Lecturer: Take a model uniaxial ferroelectric as a stand-in for LiNbO₃, with a continuous transition at an assumed Tc = 1480 K. Its polarisation P(x) lies along the z axis, and in SI units a configuration has the free energy

F = ∫ d³x [ rP²/(2ε₀) + ℓ²(∇P)²/(2ε₀) + bP⁴/4 ] + F_dip.   (1)

F_dip is the electrostatic energy of the bound charge in an isotropic background of relative permittivity ε_b. The crystal is infinite and rigid, with no defects or mobile charges. The uniform part of P feels no depolarising field, as between short-circuited electrodes.

Put g = 1/ε_b, and let θ be the angle between a wave vector q and the z axis. The model contains the Fourier modes whose stiffness λ = ℓ²q² + g cos²θ is at most Λ. With all these modes present, b = b₀ and r = r_c + m₀, where m₀ = (T − Tc)/Θ and the constant r_c is chosen to put the transition at Tc. Configurations have the weight exp[−F/(kB Tc)], so temperature enters through m₀. The remaining parameters, all assumed, are:

Curie constant: Θ = 1.5 × 10⁵ K
Quartic coefficient: b₀ = 2 × 10⁹ J m⁵/C⁴
Gradient length: ℓ = 0.02 nm
Background permittivity: ε_b = 10
Cutoff: Λ = 0.01

The constants are kB = 1.381 × 10⁻²³ J/K and ε₀ = 8.854 × 10⁻¹² C²/(J m). Write t = |T − Tc|/Tc. The susceptibility is χ = (1/ε₀) ∂⟨P⟩/∂E for a vanishing uniform field E along z. The singular heat capacity per volume is c = −Tc ∂²f/∂T², where f is the singular free energy per volume. The problem has four parts.

(a) Show that three is the upper critical dimension.
(b) Derive χ and c above Tc by one-loop renormalisation, keeping the leading logarithms.
(c) Evaluate them at T − Tc = 10, 1, 0.1 and 0.01 K.
(d) Find how close to Tc the logarithm dominates.

Student: With every parameter assumed, the numbers will belong to the model and not to real LiNbO₃. But why renormalise at all? I can minimise (1) for uniform P, with r_c = 0. Above Tc that gives χ = 1/r = Θ/(T − Tc). Below Tc it gives P² = −r/(ε₀b₀) and f = −r²/(4ε₀²b₀), so the heat capacity has a jump

Δc = Tc/(2ε₀²b₀Θ²).   (2)

Why should fluctuations change that when the forces have long range?

Lecturer: To decide, we need the cost of a fluctuation. Write P(x) = Σ P_q exp(iq·x) in a volume V. The bound charge density is −∂P/∂z, so the potential φ obeys ε₀ε_b∇²φ = ∂P/∂z, and

φ_q = −i q_z P_q/(ε₀ε_b q²).

The field energy is the integral of ε₀ε_b|∇φ|²/2, which is V g cos²θ |P_q|²/(2ε₀) for each q. The quadratic part of (1) is therefore

F₂ = [V/(2ε₀)] Σ (r + λ)|P_q|², with λ = ℓ²q² + g cos²θ.   (3)

Both r and λ are pure numbers. The Gaussian integral over the amplitudes gives each wave vector a free energy (kB Tc/2) ln(r + λ), apart from a constant.

Student: That supports my objection. The term g cos²θ does not shrink as q goes to zero, so a long wave stays stiff even at Tc.

Lecturer: It stays stiff unless q is nearly perpendicular to z, where the wave carries little bound charge. We have to count those soft waves. Let N(λ) be the number of modes per volume with stiffness below λ, and put μ = cos θ. The measure d³q/(2π)³ becomes q² dq dμ/(4π²). At fixed μ the wave number runs up to √(λ − gμ²)/ℓ, and |μ| runs up to √(λ/g). This bound on |μ| is below 1, because Λ is smaller than g = 0.10. With μ = y√(λ/g), and y from −1 to 1,

N(λ) = [1/(12π²ℓ³)] ∫ (λ − gμ²)^(3/2) dμ = [λ²/(12π²ℓ³√g)] ∫ (1 − y²)^(3/2) dy.

The last integral is 3π/8, so N = λ²/(32πℓ³√g). A shell of thickness dλ then holds

dN = Aλ dλ, with A = 1/(16πℓ³√g),   (4)

modes per volume.

Student: Without the dipolar term I would have λ = ℓ²q² and N proportional to λ^(3/2). You have gained half a power of λ. Why does that matter?

Lecturer: With short-range forces in d dimensions, N is proportional to λ^(d/2). The dipolar term confines the soft modes to an angular band of width proportional to √(λ/g), which makes N proportional to λ^((d+1)/2) at small λ. So (4) is the mode count of a short-range system in four dimensions. To see what follows, integrate out the stiffest shell.

Split the polarisation into a slow part P and a part p made of the modes in that shell. To second order in p, the quartic term contributes (3/2)bP²p², which adds 3ε₀bP² to the stiffness of each mode in the shell. Stopping at this order in p is the one-loop approximation. For uniform P the shell adds to the free energy per volume

df = (kB Tc/2) Aλ dλ ln(λ + r + 3ε₀bP²).   (5)

Expand in P, and keep terms through P⁴ as in (1). The logarithm becomes

ln(λ + r) + 3ε₀bP²/(λ + r) − (9/2)ε₀²b²P⁴/(λ + r)².

Comparison with rP²/(2ε₀) and bP⁴/4 gives the changes of r and b. In terms of the dimensionless coupling

u = ε₀² b kB Tc A   (6)

they are

dr = 3uλ dλ/(λ + r),   du = −9u²λ dλ/(λ + r)².   (7)

Student: You took P uniform, so you could have missed a change of ℓ or g.

Lecturer: For a slowly varying P, the one-loop correction to the quadratic term is (3/2)b⟨p²⟩P(x)². The average ⟨p²⟩ does not depend on position, so the correction is the same for every wave vector of P. It changes r and leaves ℓ and g as they were.

Now add up the shells in the second of equations (7), holding u at its starting value u₀ and r at a fixed positive value that stands for 1/χ. The relative change of u is −9u₀B, where, integrating from 0 to Λ,

B(r) = ∫ λ dλ/(λ + r)² = ln(1 + Λ/r) − Λ/(Λ + r).   (8)

For r ≪ Λ this is ln(Λ/r) − 1, which diverges at the transition. In d dimensions the numerator of the integrand is λ^((d−1)/2). For d > 3 the integral then stays finite as r goes to zero, and for d < 3 it grows as r^((d−3)/2). The upper critical dimension is the borderline between these cases, so it is three. Without the dipolar term the same argument gives four. That answers (a).

Student: A logarithm grows slowly. If u₀ is small, I could still ignore it.

Lecturer: Put in the data. They give

ε₀²b₀ = 1.57 × 10⁻¹³ m³/J,
kB Tc = 2.04 × 10⁻²⁰ J,
A = 7.86 × 10³⁰ m⁻³.

The units cancel in the product (6), and u₀ = 0.0252. That is small, but at T − Tc = 0.01 K, with r = m₀, the correction 9u₀B is 2.48. It exceeds 1, so the first-order formula would make the quartic coefficient negative. We must let each shell act with the coupling left by the shells before it.

Label the current cutoff by s = ln(Λ/λ), so that removing a shell advances s by ds = dλ/λ. Equations (7) become

dr/ds = 3uλ²/(λ + r),   du/ds = −9u²λ²/(λ + r)².   (9)

Keeping the leading logarithms means treating u₀ as small and u₀s as of any size. We retain all powers of u₀s and drop terms that carry a further factor u₀. While |r| ≪ λ, the second equation reads du/ds = −9u², so 1/u grows linearly with s:

u(s) = u₀/L, with L = 1 + 9u₀s.   (10)

The coupling stays positive and decreases, so a small u₀ keeps it small throughout.

Student: The first equation worries me more. For |r| ≪ λ its right side is 3uλ − 3ur. The first term is the larger one, and it does not vanish with r.

Lecturer: That term shifts the transition temperature. Let r_c(s) be the solution at T = Tc, which starts from our constant r_c and tends to zero as s grows. Since dλ/ds = −λ, it is r_c(s) = −3uλ to first order in u. The distance from criticality is m = r − r_c(s). Subtract the equations for r and r_c(s), and the term 3uλ cancels:

dm/ds = −3u·m.

Divide this by du/ds = −9u². The result is d ln m/d ln u = 1/3, so

m(s) = m₀ (u/u₀)^(1/3) = m₀ L^(−1/3).   (11)

The exponent is the ratio of the coefficients 3 and 9 in (7). None of the assumed parameters enters it.

Student: Then m goes to zero as s goes to infinity, and χ is infinite at every temperature.

Lecturer: Equations (10) and (11) need |r| ≪ λ. The cutoff falls exponentially with s, whereas m falls as a power of L, so λ comes down to m at a finite s. There r equals m up to the relative correction 3u. For the remaining shells, integrate (7) from 0 to r with u and r fixed. They change r by the fraction 3u(1 − ln 2) and u by the fraction −9u(ln 2 − 1/2). Both carry a factor u and no large logarithm, so we drop them and stop at λ = m.

With the fluctuations integrated out, the free energy per volume in a field is rP²/(2ε₀) − EP for small P. Its minimum gives χ = 1/r, and hence

1/χ = m₀ [1 + 9u₀ ln(Λχ)]^(−1/3).   (12)

Student: That has χ on both sides.

Lecturer: Write χ = L^(1/3)/m₀ inside the logarithm. Then ln(Λχ) = ln(Λ/m₀) + (1/3) ln L. The second part changes L by 3u₀ ln L, which has the extra factor u₀ that we agreed to drop. So we can stop at s = ln(Λ/m₀) = ln(t₀/t), where t₀ = ΛΘ/Tc = 1.01. The result is

χ = [Θ/(Tc t)] L^(1/3), with L = 1 + 9u₀ ln(t₀/t).   (13)

As t goes to zero, L approaches 9u₀|ln t| in ratio, so χ is proportional to t⁻¹|ln t|^(1/3). The premises are u₀ ≪ 1, Λ ≤ g, t ≪ 1 and m₀ ≪ Λ.

Student: My minimisation gave no singular heat capacity at all above Tc, because P is zero there. Where does yours come from?

Lecturer: It comes from the part of (5) that is independent of P. Subtract its value at Tc, and use |r_c(s)| ≪ λ. A shell then contributes

(kB Tc/2) Aλ dλ ln(1 + m/λ).

For m ≪ λ the logarithm is m/λ − m²/(2λ²). The first term adds up to a contribution linear in T − Tc, which has no second derivative. The second term gives −(kB Tc A/4) m² ds, and so it accumulates over the whole range of s. The shells with λ below about m add a multiple of m² with no large logarithm, and we drop it as before.

Insert (11) and integrate from 0 to the stopping value of s:

f = −(kB Tc A/4) m₀² ∫ (1 + 9u₀s)^(−2/3) ds = −(kB Tc A/4) m₀² (L^(1/3) − 1)/(3u₀).

By (6), kB Tc A/u₀ = 1/(ε₀²b₀), so

f = −m₀² (L^(1/3) − 1)/(12ε₀²b₀).   (14)

Student: L depends on temperature too. You cannot just differentiate m₀².

Lecturer: Differentiate all of it, using m₀ ∂L/∂m₀ = −9u₀. The second derivative of m₀²(L^(1/3) − 1) with respect to m₀ is

2 [ L^(1/3) − 1 − (9/2)u₀L^(−2/3) − 9u₀²L^(−5/3) ].

The last two terms come from differentiating L, and each carries at least one extra factor u₀, so they are dropped. With ∂/∂T = (1/Θ) ∂/∂m₀ and your jump (2),

c = (Δc/3)(L^(1/3) − 1).   (15)

As t goes to zero, c is proportional to |ln t|^(1/3). This exponent is 1 − 2/3: the integration over s supplies the 1, and the two factors of m supply the −2/3. That completes (b).

Student: Δc has b₀ in its denominator. Does your heat capacity blow up if I switch the interaction off?

Lecturer: At fixed t and small u₀, L^(1/3) − 1 tends to 3u₀s, and b₀ cancels against the b₀ in u₀. What remains is c = kB Tc² A s/(2Θ²). You can check it without any renormalisation. For b₀ = 0 the free energy per volume is (kB Tc/2) ∫ Aλ ln(λ + m₀) dλ. Two derivatives give c = kB Tc² A B(m₀)/(2Θ²), and by (8) the leading logarithm of B(m₀) is s. The interaction turns that first power of the logarithm into a cube root.

Student: Then I can do (c). The scale of the heat capacity is

Δc = 1480 K/[2 × 1.57 × 10⁻¹³ m³/J × (1.5 × 10⁵ K)²] = 2.10 × 10⁵ J/(m³ K).

The argument of the logarithm is t₀/t = ΛΘ/(T − Tc), with ΛΘ = 1500 K, and its coefficient is 9u₀ = 0.227. At T − Tc = 1 K I get s = 7.31, L = 2.66 and L^(1/3) = 1.39. The Curie–Weiss value Θ/(T − Tc) is 1.50 × 10⁵, so (13) gives χ = 2.08 × 10⁵. Equation (15) gives c = 2.69 × 10⁴ J/(m³ K). The four temperatures together are:

T − Tc = 10 K: t = 0.00676, L^(1/3) = 1.29, χ = 1.93 × 10⁴, c = 2.01 × 10⁴ J/(m³ K)
T − Tc = 1 K: t = 6.76 × 10⁻⁴, L^(1/3) = 1.39, χ = 2.08 × 10⁵, c = 2.69 × 10⁴ J/(m³ K)
T − Tc = 0.1 K: t = 6.76 × 10⁻⁵, L^(1/3) = 1.47, χ = 2.21 × 10⁶, c = 3.29 × 10⁴ J/(m³ K)
T − Tc = 0.01 K: t = 6.76 × 10⁻⁶, L^(1/3) = 1.55, χ = 2.32 × 10⁷, c = 3.82 × 10⁴ J/(m³ K)

I distrust the last figures, though. You chose where to stop, and (8) had a −1 beside the logarithm that you threw away.

Lecturer: Restore it by replacing s with s − 1, which lowers L by 9u₀. At T − Tc = 10 K this lowers χ by 3.7% and c by 16%. At 0.01 K the changes are 2.1% and 5.9%. The leading logarithms do not fix that constant, and the results become less sensitive to it as Tc is approached. Likewise, solving the implicit equation (12) in place of (13) raises χ by 0.9% at 10 K.

Student: Across three decades of t, the product χt changes by a factor of just 1.20. Couldn't I describe that by a power law with an exponent slightly above 1?

Lecturer: Take the local slope of (13):

γ_eff = −d ln χ/d ln t = 1 + 3u₀/L.   (16)

It is 1.035 at T − Tc = 10 K and 1.020 at 0.01 K, and it tends to 1 as t goes to zero. A power law would have a constant slope. Equation (13) says instead that (χ Tc t/Θ)³ is a straight line against ln t, with slope −9u₀. Equation (15) says that (1 + 3c/Δc)³ is the same straight line. Eliminating L gives

χ (T − Tc)/Θ = 1 + 3c/Δc,   (17)

which ties the excess susceptibility to the heat capacity without reference to ℓ, g or Λ.

Student: For (d), then, why not drop the 1 in L and use the pure |ln t|^(1/3) laws?

Lecturer: The logarithmic term in L equals 1 at

T − Tc = ΛΘ exp[−1/(9u₀)] = 18 K,

and it is the larger term at all four of our temperatures. For it to reach 10, however, you need T − Tc = ΛΘ exp[−10/(9u₀)] = 1 × 10⁻¹⁶ K. At 0.01 K the pure laws would replace both L^(1/3) in (13) and L^(1/3) − 1 in (15) by (9u₀|ln t|)^(1/3) = 1.39. That gives 0.90 times our χ and 2.5 times our c, so the constants have to be kept.

The product χ(T − Tc)/Θ = L^(1/3) climbs slowly above the Curie–Weiss value 1 as Tc is approached, and by (17) its height above that value is 3c/Δc. The plot shows it against T − Tc, for u₀ = 0.0252 and ΛΘ = 1500 K, together with the pure law and the first-order expansion 1 + 3u₀ ln(t₀/t). The pure law stays too low over the whole range, while the first-order result overshoots more and more towards Tc.

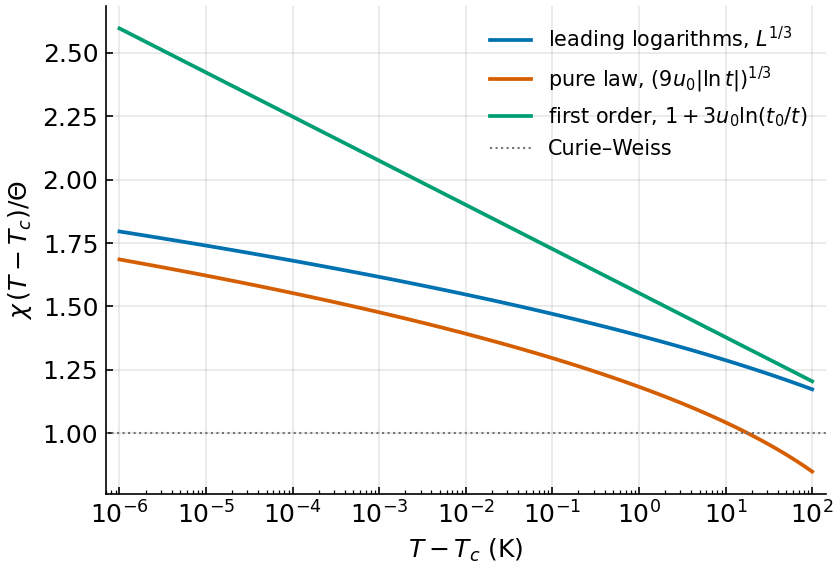

The crossover value of T − Tc depends exponentially on 1/u₀. Since u₀ is proportional to b₀/(ℓ³√g), doubling ℓ divides u₀ by 8 and moves the crossover to T − Tc = 7 × 10⁻¹³ K.

Student: And you assumed an infinite crystal. How large are the fluctuations that these logarithms come from?

Lecturer: The flow stops at λ = 1/χ. By (3), the modes at that stiffness have q up to 1/(ℓ√χ) and |cos θ| up to 1/√(gχ), so q_z is of order 1/(ℓχ√g). The corresponding lengths across and along the polar axis are

ξ⊥ = ℓ√χ,   ξ∥ = ℓχ√g.

At T − Tc = 0.01 K they are 96 nm and 1.5 × 10⁵ nm, and the premise of an infinite crystal requires dimensions well above them. The longitudinal length grows as the square of the transverse one, so the correlated volume ξ⊥²ξ∥ grows as ξ⊥⁴. The polar axis counts twice, as it did in the mode count (4), and this places the three-dimensional uniaxial ferroelectric at its upper critical dimension.